# Electric spin flip by a transverse magnetic gradient

An electron in a harmonic dot sits in a static magnetic field $B$ and in a transverse field that grows linearly with position. An electric field shifts the electron, and the shift changes the transverse field at its spin. For an electric field $E\cos\omega_Z t$ at the Larmor frequency $\omega_Z$, the spin-flip matrix element oscillates with the amplitude

$$
M=\frac{g\mu_B b\,eE}{2m(\omega_0^2-\omega_Z^2)}=eE\,s,\qquad s=\frac{g\mu_B b}{2m(\omega_0^2-\omega_Z^2)} .
$$

Here $\omega_0$ is the orbital frequency, $m$ the effective mass and $b$ the gradient. The length $s$ tends to $g\mu_B b/(2m\omega_0^2)$ as $B\to0$, which is not zero. At zero temperature and for $\omega_Z\ll\omega_0$ this gives two power laws for the relaxation rate:

- dipolar deformation-potential phonons: $1/T_1\propto B^5$
- ohmic electric noise: $1/T_1\propto B$

Both routes below derive the matrix element and both power laws, including their prefactors.

## Model and conventions

The electron has charge $-e$ with $e>0$, and $g>0$. It moves along $x$ in the plane of a thin Si/SiGe quantum well and occupies one valley state. The static field $B$ lies in the plane at right angles to $x$. Spin axis 3 points along $B$, and spin axis 1 along the growth normal.

The micromagnet adds the field $bx$ along the growth normal. Since the field is free of curl, it also has a component $b\eta$ along $x$, where $\eta$ is the height above the well plane. The thin well fixes $\eta=0$, so this component vanishes. The Hamiltonian is

$$
H=\frac{p^2}{2m}+\frac{m\omega_0^2x^2}{2}+\frac{\hbar\omega_Z}{2}\sigma_3+Kx\sigma_1,
\qquad \hbar\omega_Z=g\mu_B B,\quad K=\frac{g\mu_B b}{2}.
$$

We take $0<\omega_Z<\omega_0$ and keep the first order in $K$. An electric field $E$ along $x$ adds the energy $+eEx$.

Two environments act on the electron:

- **Phonons.** The crystal is modelled as an isotropic elastic medium of density $\rho$ and longitudinal sound speed $v$. A displacement field $\mathbf u$ shifts the electron energy by $\Xi\,\nabla\!\cdot\mathbf u$. The phonon wavelength is long compared with the dot.
- **Ohmic noise.** A gate is connected to a resistor $R$. A gate voltage $V$ produces the field $V/d$ at the dot, which defines the length $d$. The coupling energy is $exV/d$.

At $T=0$ the environment can absorb energy but cannot supply it. The rate $1/T_1$ is then the decay rate $\Gamma$ of the upper spin state.

## Route 1: dressed states and the golden rule

**Step 1: dress the spin states.** Without the gradient, the states $|n,\pm\rangle$ have the energies $\hbar\omega_0(n+\tfrac12)\pm\tfrac12\hbar\omega_Z$. The term $Kx\sigma_1$ flips the spin and changes $n$ by one. With $x_{01}=\langle0|x|1\rangle=\sqrt{\hbar/(2m\omega_0)}$, first-order perturbation theory gives

$$
|\tilde+\rangle=|0,+\rangle-\frac{Kx_{01}}{\hbar(\omega_0-\omega_Z)}|1,-\rangle,
\qquad
|\tilde-\rangle=|0,-\rangle-\frac{Kx_{01}}{\hbar(\omega_0+\omega_Z)}|1,+\rangle .
$$

**Step 2: find the element of position.** Each admixture supplies one path between the two dressed states:

$$
\langle\tilde-|x|\tilde+\rangle
=-\frac{Kx_{01}^2}{\hbar}\left[\frac1{\omega_0-\omega_Z}+\frac1{\omega_0+\omega_Z}\right]
=-\frac{K}{m(\omega_0^2-\omega_Z^2)}=-s .
$$

The two paths have the same sign, so they add at $B=0$. The energy $eEx\cos\omega_Zt$ therefore has a spin-flip element of amplitude $eEs=M$. This is the first part of the result.

**Step 3: emit a phonon.** In a crystal of volume $\mathcal V$, the coupling to one longitudinal mode of wave vector $\mathbf q$ has the strength $\Xi q\sqrt{\hbar/(2\rho\mathcal V\omega_q)}$, multiplied by $e^{\pm i\mathbf q\cdot\mathbf r}$. Expand the exponential to first order in $\mathbf q\cdot\mathbf r$. The constant term cannot flip the spin, because the dressed states are orthogonal. The gradient term acts on $x$ alone, so the other coordinates have no spin-flip element either. What remains is $q_xs$ in magnitude. The golden rule gives

$$
\Gamma_{\rm ph}=\frac{2\pi}{\hbar}\int\!\frac{\mathcal V\,d^3q}{(2\pi)^3}\,
\frac{\Xi^2\hbar q^2}{2\rho\mathcal V\omega_q}\,q_x^2s^2\,\delta(\hbar vq-\hbar\omega_Z).
$$

The angular integral of $q_x^2$ is $4\pi q^2/3$, and the delta function sets $q=\omega_Z/v$. Hence

$$
\boxed{\Gamma_{\rm ph}=\frac{\Xi^2s^2\omega_Z^5}{6\pi\hbar\rho v^7}}
$$

The five powers of frequency have a simple count. The squared strain contributes $q^2/\omega_q$, the squared dipole factor $q^2$, and the density of modes $q^2$.

**Step 4: emit into the resistor.** Represent $R$ by a long lossless transmission line of length $L$, capacitance $c_\ell$ per length, wave speed $u$ and impedance $R=1/(c_\ell u)$. The gate is at its open end. A standing mode has the voltage profile $V_0\cos kz$, with $z$ the position along the line. Its mean electric energy in the ground state is half of the zero-point energy:

$$
\frac{c_\ell L}{4}\langle V_0^2\rangle=\frac{\hbar\omega}{4}
\quad\Rightarrow\quad
\langle V_0^2\rangle=\frac{\hbar\omega}{c_\ell L}.
$$

The square root of this value is the one-quantum voltage element at the gate. The modes are spaced by $\pi\hbar u/L$ in energy, so their density is $L/(\pi\hbar u)$. The golden rule gives

$$
\Gamma_{\rm ohm}=\frac{2\pi}{\hbar}\left(\frac{es}{d}\right)^2\frac{\hbar\omega_Z}{c_\ell L}\,\frac{L}{\pi\hbar u},
\qquad
\boxed{\Gamma_{\rm ohm}=\frac{2e^2s^2R\,\omega_Z}{\hbar d^2}}
$$

Since $s$ tends to a constant as $B\to0$, the two rates follow $B^5$ and $B$ for $\omega_Z\ll\omega_0$.

## Route 2: driven motion and dissipated power

This route uses neither dressed states nor a sum over environmental modes. It follows the motion of the electron and asks how much power such a motion would lose.

**Step 1: move with the electron.** Go to a frame displaced by $\xi(t)$ in position and by $m\dot\xi$ in momentum. The terms linear in $x$ that come from the oscillator and the drive cancel if

$$
m\ddot\xi+m\omega_0^2\xi=-eE\cos\omega_Zt .
$$

The steady solution is

$$
\xi(t)=-\frac{eE\cos\omega_Zt}{m(\omega_0^2-\omega_Z^2)} .
$$

In this frame the gradient term reads $K(x+\xi)\sigma_1$. The part $K\xi(t)\sigma_1$ acts on the spin at its Larmor frequency, and its spin-flip amplitude is $KeE/[m(\omega_0^2-\omega_Z^2)]=M$. The part $Kx\sigma_1$ links different oscillator levels and acts within the ground level from second order in $K$ on. The matrix element is thus recovered.

**Step 2: replace the drive by noise.** Let the environment exert a force $F(t)$ of zero mean, with the spectrum

$$
S_F(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle F(t)F(0)\rangle .
$$

Positive $\omega$ means that the environment absorbs energy. The linear equation of motion turns the force into a displacement, and the gradient turns the displacement into a term $K\xi\sigma_1$. First-order time-dependent perturbation theory for the spin gives

$$
\Gamma=\frac{K^2}{\hbar^2}S_\xi(\omega_Z)
=\frac{K^2}{\hbar^2}\frac{S_F(\omega_Z)}{m^2(\omega_0^2-\omega_Z^2)^2}
=\frac{s^2}{\hbar^2}S_F(\omega_Z).
$$

**Step 3: obtain the noise from dissipation.** Let $\chi''$ be the imaginary part of the response of $F$ to a displacement of the electron. The fluctuation–dissipation theorem for a linear environment at $T=0$ states $S_F(\omega)=2\hbar\chi''(\omega)$ for $\omega>0$. An electron forced to move as $X\cos\omega t$ loses the mean power $P=\tfrac12\omega\chi''X^2$. Eliminating $\chi''$ gives

$$
\Gamma=\frac{4s^2}{X^2}\,\frac{P(\omega_Z)}{\hbar\omega_Z}.
$$

The decay rate is therefore the power lost by a classical motion of amplitude $X=2s$, divided by the energy of one quantum.

**Step 4: calculate the radiated sound.** Write $\mathbf u=\nabla\phi$. With the electron density $n$, the elastic equation becomes

$$
\rho\ddot\phi=\rho v^2\nabla^2\phi+\Xi n .
$$

A point source of unit strength at frequency $\omega$ produces $\phi_0=\Xi\cos(kr-\omega t)/(4\pi\rho v^2r)$ with $k=\omega/v$. The moving electron adds a dipole source, whose field is a derivative of the point-source field. At large $r$ and at the angle $\vartheta$ from $x$, the radial displacement has the amplitude

$$
u_r=\frac{\Xi Xk^2\cos\vartheta}{4\pi\rho v^2r}.
$$

The mean energy flux is $\tfrac12\rho v\omega^2u_r^2$. Integration over a large sphere gives

$$
P_{\rm ph}=\frac{\Xi^2X^2\omega^6}{24\pi\rho v^7}.
$$

Step 3 then yields $\Gamma_{\rm ph}=\Xi^2s^2\omega_Z^5/(6\pi\hbar\rho v^7)$, in agreement with Route 1.

**Step 5: calculate the loss in the resistor.** The moving electron induces a current of magnitude $e|\dot x|/d$ in the gate lead. The resistor dissipates

$$
P_{\rm ohm}=\frac R2\left(\frac{e\omega X}{d}\right)^2 .
$$

Step 3 gives $\Gamma_{\rm ohm}=2e^2s^2R\omega_Z/(\hbar d^2)$, again in agreement. The powers $B^5$ and $B$ follow from $P_{\rm ph}\propto\omega^6$ and $P_{\rm ohm}\propto\omega^2$ after division by $\hbar\omega_Z$.

## A worked dot

The model dot has an orbital energy $\hbar\omega_0$ of 1 meV and a gradient of 1 mT/nm. We assume $g=$ 2 and $m=$ 0.2 free-electron masses.

At $B=$ 0.5 T the length $s$ is 0.0221 nm; its limit at zero field is 0.0221 nm. An electric amplitude of 1000 V/m gives $M=$ 2.21 × 10⁻⁸ eV.

To turn $M$ into a flip frequency, split the cosine into two rotating parts. For $M\ll\hbar\omega_Z$, keep the part that is static in the frame rotating with the spin. Its Hamiltonian is $(M/2)\sigma_1$, up to a choice of phase. The flip probability is $\sin^2[Mt/(2\hbar)]$, which repeats at the frequency $M/h=$ 5.35 × 10⁶ s$^{-1}$.

For the phonons we assume $\Xi=$ 5 eV and $\rho=$ 2300 kg/m³. The longitudinal stiffness of the model is set to $C_{11}$ of silicon, 165.64 GPa (compiled value, Oses 2018). This gives $v=\sqrt{C_{11}/\rho}=$ 8490 m/s. For the gate circuit we assume $R=$ 50 Ω and $d=$ 100 nm. The model rates at $T=0$ are:

| $B$ (T) | $\Gamma_{\rm ph}$ (s$^{-1}$) | $\Gamma_{\rm ohm}$ (s$^{-1}$) |
|---|---|---|
| 0.25 | 0.00355 | 52.1 |
| 0.5 | 0.114 | 105 |
| 1 | 3.72 | 214 |

Ohmic noise dominates in all three rows. The ratio of the two rates is

$$
\frac{\Gamma_{\rm ph}}{\Gamma_{\rm ohm}}=\frac{\Xi^2d^2\omega_Z^4}{12\pi\rho v^7e^2R}.
$$

It does not contain $s$. A change of the magnet gradient thus rescales both rates by the same factor and leaves their ratio unchanged.

The factor $(\omega_0^2-\omega_Z^2)^{-2}$ in $s^2$ raises the local exponent of the phonon rate to

$$
\frac{d\ln\Gamma_{\rm ph}}{d\ln B}=5+\frac{4\omega_Z^2}{\omega_0^2-\omega_Z^2},
$$

which is 5.013 at 0.5 T. The ohmic exponent exceeds 1 by the same amount.

The phonon rate rises far more steeply with $B$ than the ohmic rate, but stays below it over the whole plotted range, up to 1 T. Both rates are plotted on logarithmic axes for the model dot at $T=0$, with $\hbar\omega_0=$ 1 meV, $b=$ 1 mT/nm, $R=$ 50 Ω and $d=$ 100 nm held fixed. The curves are nearly straight, with slopes close to 5 and 1.

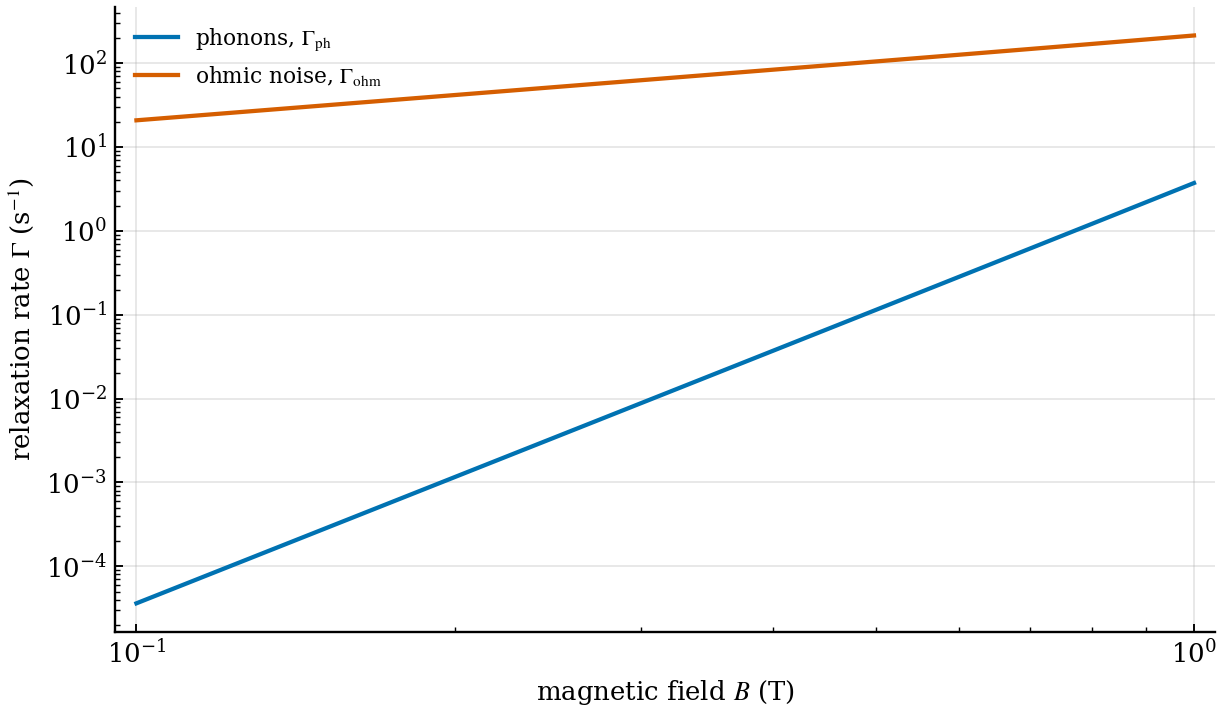

At a temperature $T>0$, emission is multiplied by $\bar n+1$ and absorption by $\bar n$, where $\bar n$ is the Bose occupation at $\omega_Z$. The rate $1/T_1$ is the sum of both, so it gains the factor $2\bar n+1=\coth[\hbar\omega_Z/(2k_BT)]$. For $k_BT\gg\hbar\omega_Z$ this factor tends to $2k_BT/(\hbar\omega_Z)$. The leading powers then become $B^4$ for phonons and $B^0$ for ohmic noise.

## What each route assumes

**Both routes** assume one valley state, a thin well, a linear transverse field and $\omega_Z<\omega_0$. They keep the first order in the gradient and the lowest order in the coupling to the environment. The phonon rate also needs the dipole condition $q\ell\ll1$ with $\ell=\sqrt{\hbar/(m\omega_0)}$. In the model dot $q\ell$ is 0.405 at 1 T.

**Route 1** assumes that the admixtures are small, so $Kx_{01}\ll\hbar(\omega_0-\omega_Z)$. It also assumes that the environment consists of bosonic modes with a continuous spectrum. The harmonic potential enters through $x_{01}$ and the level spacing. For another potential with real orbital states, excitation frequencies $\omega_n$ and $\langle0|x|0\rangle=0$, the same perturbation step gives

$$
s=\frac{2K}{\hbar}\sum_{n>0}\frac{\omega_n|\langle n|x|0\rangle|^2}{\omega_n^2-\omega_Z^2},
$$

provided that $\omega_Z$ lies below every $\omega_n$.

**Route 2** assumes a harmonic potential from the start, because the displaced frame removes the drive through a linear equation of motion. The orbital motion is in the ground state of that frame, and its damping is neglected in the response at $\omega_Z$. The environment must respond linearly and be in equilibrium, as the fluctuation–dissipation theorem requires. Its modes need not be known: the power that it absorbs from a moving electron fixes the relaxation rate.